ELASTIC STABILITY CONDITIONS OF A TRIGONAL CRYSTAL
A self-study guide

At each stop marked PREDICT, write down your answer before reading on.

1. PREMISES AND GOAL

The crystal is unstressed in its reference state and undergoes a small uniform strain. Its strain energy per unit volume, W, is then a quadratic form in the strain: the constant term is set to zero, and the linear term vanishes because the stress does.

The crystal belongs to one of the trigonal classes D3, C3v or D3d. The z axis lies along the threefold axis. The x axis lies along a twofold axis (D3, D3d) or along the normal of a mirror plane that contains z (C3v).

With tensor strains e_xx, e_xy and so on, the six Voigt strains are

e₁ = e_xx,  e₂ = e_yy,  e₃ = e_zz,
e₄ = 2e_yz,  e₅ = 2e_xz,  e₆ = 2e_xy.

The stiffness constants are the second derivatives cᵢⱼ = ∂²W/∂eᵢ∂eⱼ, so cᵢⱼ = cⱼᵢ.

Elastic stability here means that W > 0 for every nonzero strain. The goal is to prove that this holds if and only if

(i)   c₁₁ > |c₁₂|
(ii)  c₄₄ > 0
(iii) c₃₃(c₁₁ + c₁₂) > 2c₁₃²
(iv)  c₄₄(c₁₁ − c₁₂) > 2c₁₄².

The plan has two parts. Symmetry fixes the form of W, and completing squares then decides its sign.

2. STRAINS THAT TURN SIMPLY

A general quadratic form in six variables has 21 coefficients. To see which survive, choose combinations of strains that respond simply to a rotation about z:

S = e₁ + e₂
D = e₁ − e₂
A = e_xx − e_yy + 2i e_xy = D + i e₆
B = e_xz + i e_yz = ½(e₅ + i e₄).

PREDICT: Under a rotation by an angle φ about z, what happens to S, e₃, A and B?

Let R be the rotation matrix, so that the strain matrix e becomes ReRᵀ. Take the column u = (1, i, 0)ᵀ and the unit column n along z. Then A = uᵀeu and B = uᵀen. Multiplying out gives

uᵀR = (cos φ + i sin φ, −sin φ + i cos φ, 0) = exp(iφ) uᵀ,

while nᵀR = nᵀ. Therefore

A → exp(2iφ) A,  B → exp(iφ) B.

The strain e₃ = nᵀen is unchanged. So is S, because S is the trace of the strain minus e₃, and a rotation preserves the trace.

For a third of a full turn, write ω = exp(2πi/3), with ω³ = 1. The factors are

S, e₃: 1
A and B*: ω²
B and A*: ω.

Here the star marks the complex conjugate, and B* has the factor ω* = ω².

3. WHAT THE THREEFOLD AXIS ALLOWS

The six quantities S, e₃, A, A*, B, B* are independent linear combinations of the six strains. Hence W can be written as a sum of their products in pairs, each product with its own coefficient. Since W must not change under the rotation, a product may appear if its factor equals 1, and its coefficient must vanish otherwise.

PREDICT: Which products have the factor 1?

Go through them in groups.

• S², Se₃ and e₃² have the factor 1 and survive.
• S or e₃ times any of A, A*, B, B* has the factor ω or ω² and drops out.
• AA* and BB* have the factor ω³ = 1 and survive.
• AB and A*B* also have the factor ω³ = 1 and survive.
• A² and AB* have the factor ω⁴ = ω, and B² has the factor ω². They drop out, and so do their conjugates.

Because W is real, AB and A*B* enter through the two real combinations Re(AB) and Im(AB).

4. WHAT THE SECOND SYMMETRY REMOVES

A half turn about x reverses y and z. It therefore reverses e_xy and e_xz and leaves e_yz and the three normal strains alone. A mirror plane with its normal along x reverses x, and this has the same effect on the strains. One calculation thus covers all three classes.

PREDICT: Which of Re(AB) and Im(AB) survives?

Under this operation A → A* and B → −B*. Consequently AB → −(AB)*. The real part changes sign and the imaginary part stays the same, so Im(AB) survives. Explicitly,

Im(AB) = ½(De₄ + e₅e₆).

The two squared magnitudes are

|A|² = D² + e₆²,  |B|² = ¼(e₄² + e₅²).

The most general energy allowed by the symmetry is therefore

W = ½aS² + bSe₃ + ½c₃₃e₃² + α|A|² + β|B|² + γ Im(AB),

with six real coefficients.

5. BACK TO STIFFNESS CONSTANTS

Differentiate W twice. Since S and D both contain e₁ and e₂,

c₁₁ = a + 2α and c₁₂ = a − 2α.

These give a = ½(c₁₁ + c₁₂) and α = ¼(c₁₁ − c₁₂). The other derivatives give

c₁₃ = b,  c₄₄ = ½β,  c₁₄ = ½γ.

PREDICT: What is c₆₆ in terms of the other constants?

The strain e₆ appears squared in |A|², so c₆₆ = 2α = ½(c₁₁ − c₁₂). The same differentiation gives c₂₄ = −c₁₄, c₅₆ = c₁₄ and c₅₅ = c₄₄.

Inserting the coefficients, we obtain

W = ¼(c₁₁ + c₁₂)S² + c₁₃Se₃ + ½c₃₃e₃²
  + ¼(c₁₁ − c₁₂)(D² + e₆²) + ½c₄₄(e₄² + e₅²)
  + c₁₄(De₄ + e₅e₆).

6. THREE SEPARATE PROBLEMS

PREDICT: Which strains are still coupled to which?

Group the terms:

W = f(S, e₃) + g(D, e₄) + g(e₆, e₅),

where

f(S, e₃) = ¼(c₁₁ + c₁₂)S² + c₁₃Se₃ + ½c₃₃e₃²
g(p, q) = ¼(c₁₁ − c₁₂)p² + c₁₄pq + ½c₄₄q².

The same function g occurs twice. The six variables S, e₃, D, e₄, e₆, e₅ can be chosen independently, because e₁ = ½(S + D) and e₂ = ½(S − D) recover the original strains.

It follows that W is positive for every nonzero strain if and only if f and g are each positive for every nonzero pair of arguments. If both are positive, a nonzero strain makes at least one of the three terms positive and none negative. Conversely, if f or g fails for some nonzero pair, set the other four variables to zero, and W fails too.

7. THE SIGN OF f

Abbreviate P = c₁₁ + c₁₂.

PREDICT: Which strain tests P alone?

Set e₃ = 0 and S ≠ 0. Then f = ¼PS², so P > 0 is necessary. With P > 0 we may divide by P and complete the square:

f = ¼P(S + 2c₁₃e₃/P)² + ½(c₃₃ − 2c₁₃²/P)e₃².

To check it, expand the first term. Its cross term is c₁₃Se₃, as required. Its e₃² term is c₁₃²e₃²/P, which the second term cancels.

Now choose e₃ ≠ 0 and S = −2c₁₃e₃/P. The first square vanishes, so the second coefficient must be positive. Multiplying that requirement by P > 0 gives

c₃₃P > 2c₁₃².

Conversely, if P > 0 and this inequality holds, both coefficients are positive. Then f can vanish only if e₃ = 0 and S + 2c₁₃e₃/P = 0, which means S = e₃ = 0. Thus f is positive if and only if

c₁₁ + c₁₂ > 0 and c₃₃(c₁₁ + c₁₂) > 2c₁₃².

The condition c₃₃ > 0 needs no separate line: the right side of the second inequality is not negative, and P is positive.

8. THE SIGN OF g

PREDICT: Repeat the argument, but start with p = 0. What are the two conditions?

For p = 0 and q ≠ 0, g = ½c₄₄q², so c₄₄ > 0 is necessary. Completing the square in q gives

g = ½c₄₄(q + c₁₄p/c₄₄)² + ¼(c₁₁ − c₁₂ − 2c₁₄²/c₄₄)p².

The choice p ≠ 0, q = −c₁₄p/c₄₄ removes the first square. The second coefficient must then be positive, and multiplication by c₄₄ > 0 yields

c₄₄(c₁₁ − c₁₂) > 2c₁₄².

Conversely, these two inequalities make both coefficients positive, and g then vanishes only at p = q = 0.

The sign of c₁₄ plays no part. A half turn of the coordinate axes about z reverses e₄ and e₅ and so changes c₁₄ into −c₁₄, while condition (iv) contains its square.

9. ASSEMBLING THE RESULT

Sections 7 and 8 give four conditions that are necessary and sufficient together:

c₁₁ + c₁₂ > 0,
c₃₃(c₁₁ + c₁₂) > 2c₁₃²,
c₄₄ > 0,
c₄₄(c₁₁ − c₁₂) > 2c₁₄².

PREDICT: The first line differs from condition (i). Why are the two lists equivalent?

The last two lines imply c₁₁ − c₁₂ > 0, since 2c₁₄² is not negative and c₄₄ is positive. Together with c₁₁ + c₁₂ > 0, this says that c₁₁ exceeds both c₁₂ and −c₁₂, which is c₁₁ > |c₁₂|. In the other direction, c₁₁ > |c₁₂| implies c₁₁ + c₁₂ > 0. The two lists are equivalent, and conditions (i) to (iv) are proved.

10. A TRAP: THE DETERMINANT

Define the two margins

X = c₃₃(c₁₁ + c₁₂) − 2c₁₃²
Y = c₄₄(c₁₁ − c₁₂) − 2c₁₄².

PREDICT: Does a positive determinant of the 6 × 6 stiffness matrix prove stability?

The matrix of second derivatives of f has the determinant ½X. That of g has the determinant ½Y and occurs twice. Passing from (S, D) back to (e₁, e₂) multiplies the full determinant by the square of the transformation's determinant, which is (−2)² = 4. Hence

det C = 4 · ½X · (½Y)² = ½XY².

Since Y enters squared, det C is positive for X > 0 even when Y < 0. A positive determinant therefore does not prove stability.

11. NUMERICAL ILLUSTRATION: A MODEL OF ALPHA QUARTZ DRIVEN TOWARDS ITS TRANSITION

Alpha quartz belongs to class D3. The reference stiffnesses are compiled values at 298 K (Xie 2023):

c₁₁ = 86.79 GPa
c₁₂ = 6.986 GPa
c₁₃ = 11.75 GPa
c₃₃ = 105.49 GPa
c₄₄ = 58.32 GPa.

For the remaining constant the model uses an assumed c₁₄ = 15 GPa.

The approach to beta quartz is represented by an assumed mechanism. An internal coordinate ξ of the crystal, with stiffness k > 0, couples with strength η to the volume strain Δ = e₁ + e₂ + e₃:

W = W_ref + ηξΔ + ½kξ².

Here W_ref is the energy with the reference stiffnesses. At fixed strain, ξ settles where ∂W/∂ξ = ηΔ + kξ = 0, so ξ = −ηΔ/k. Substituting this gives

W = W_ref − ½sΔ²,  s = η²/k.

As the transition is approached, the model lets k fall at fixed η, so s grows. All other parameters stay fixed. The results below belong to this model, not to measured quartz.

PREDICT: Which constants change, and which of the four conditions fails first?

The second derivatives of −½sΔ² equal −s for every pair of normal strains and zero for every other pair. So c₁₁, c₁₂, c₁₃ and c₃₃ each fall by s, while c₄₄, c₁₄ and c₁₁ − c₁₂ do not change. Conditions (ii) and (iv) keep their reference margins, and

Y = 4200 GPa²

is positive throughout.

For condition (iii), let P and the cᵢⱼ now denote reference values:

X(s) = (P − 2s)(c₃₃ − s) − 2(c₁₃ − s)²
     = c₃₃P − 2c₁₃² − s(P + 2c₃₃ − 4c₁₃).

The terms in s² cancel. The margin reaches zero at

s* = (c₃₃P − 2c₁₃²)/(P + 2c₃₃ − 4c₁₃) = 37.3 GPa.

Condition (i) would fail at s = ½P = 46.9 GPa, which is larger. Condition (iii) therefore fails first.

The margin relative to its value at s = 0 is plotted against s for conditions (i) and (iii), with the reference stiffnesses held fixed. The margin c₁₁ − |c₁₂| of condition (i) stays level until c₁₂ changes sign and then falls linearly. The margin X of condition (iii) falls linearly from the start and crosses zero at s*, while that of condition (i) is still positive.

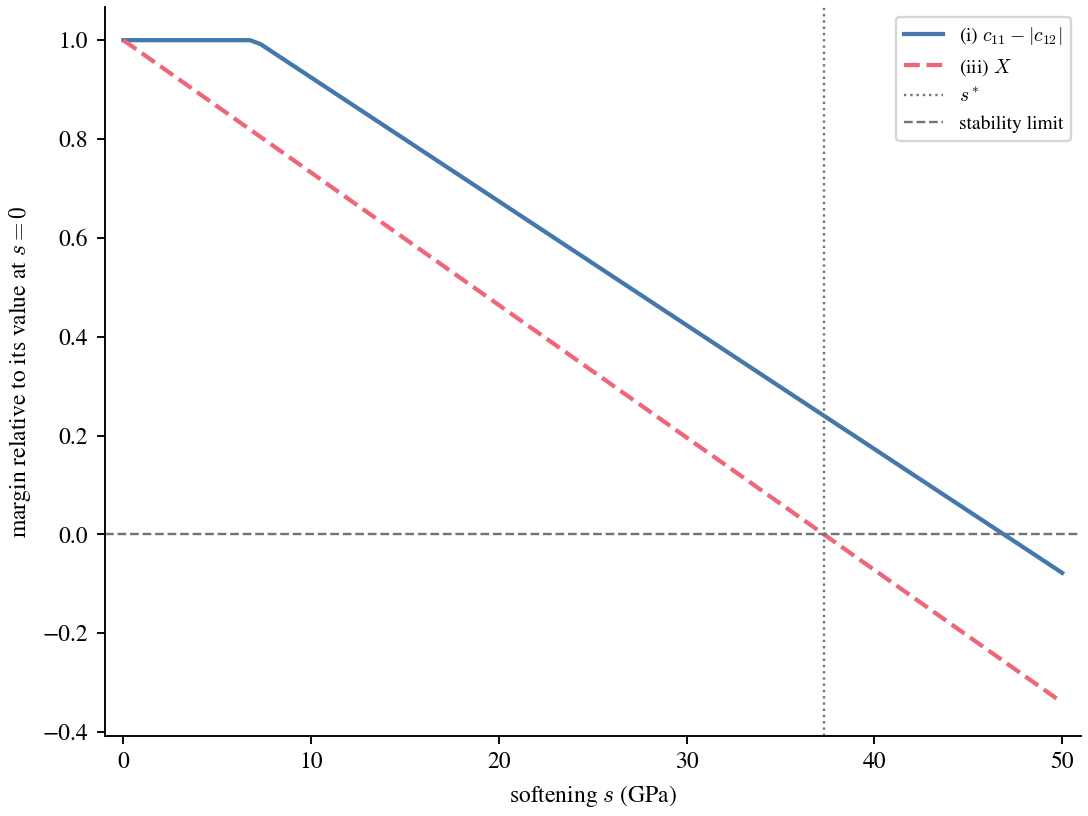

Compare two assumed softenings, one on each side of s*.

Case 1: s = 30 GPa
  c₁₁ = 56.8 GPa,  c₁₂ = −23.0 GPa
  c₁₃ = −18.2 GPa,  c₃₃ = 75.5 GPa
  c₁₁ − |c₁₂| = 33.8 GPa
  X = 1880 GPa²
  All four conditions hold: the model crystal is stable.

Case 2: s = 40 GPa
  c₁₁ = 46.8 GPa,  c₁₂ = −33.0 GPa
  c₁₃ = −28.2 GPa,  c₃₃ = 65.5 GPa
  c₁₁ − |c₁₂| = 13.8 GPa
  X = −694 GPa²
  Conditions (i), (ii) and (iv) hold, but (iii) fails: the model crystal is unstable.

PREDICT: Which strain exposes the instability in case 2?

Use the choice from Section 7, S = −2c₁₃e₃/P, now with the constants of case 2. Setting D = 0 gives e₁ = e₂ = −c₁₃e₃/(c₁₁ + c₁₂). For e₃ = 0.001 this is e₁ = e₂ = 0.00205, with all shear strains zero. The energy density is

W = ½[c₃₃ − 2c₁₃²/(c₁₁ + c₁₂)]e₃² = −2.52 × 10⁴ J/m³.

It is negative, although c₁₁, c₃₃ and c₄₄ are all positive and c₁₁ > |c₁₂|. In this model the crystal loses stability through a combined expansion along and across the threefold axis, and condition (iii) detects it.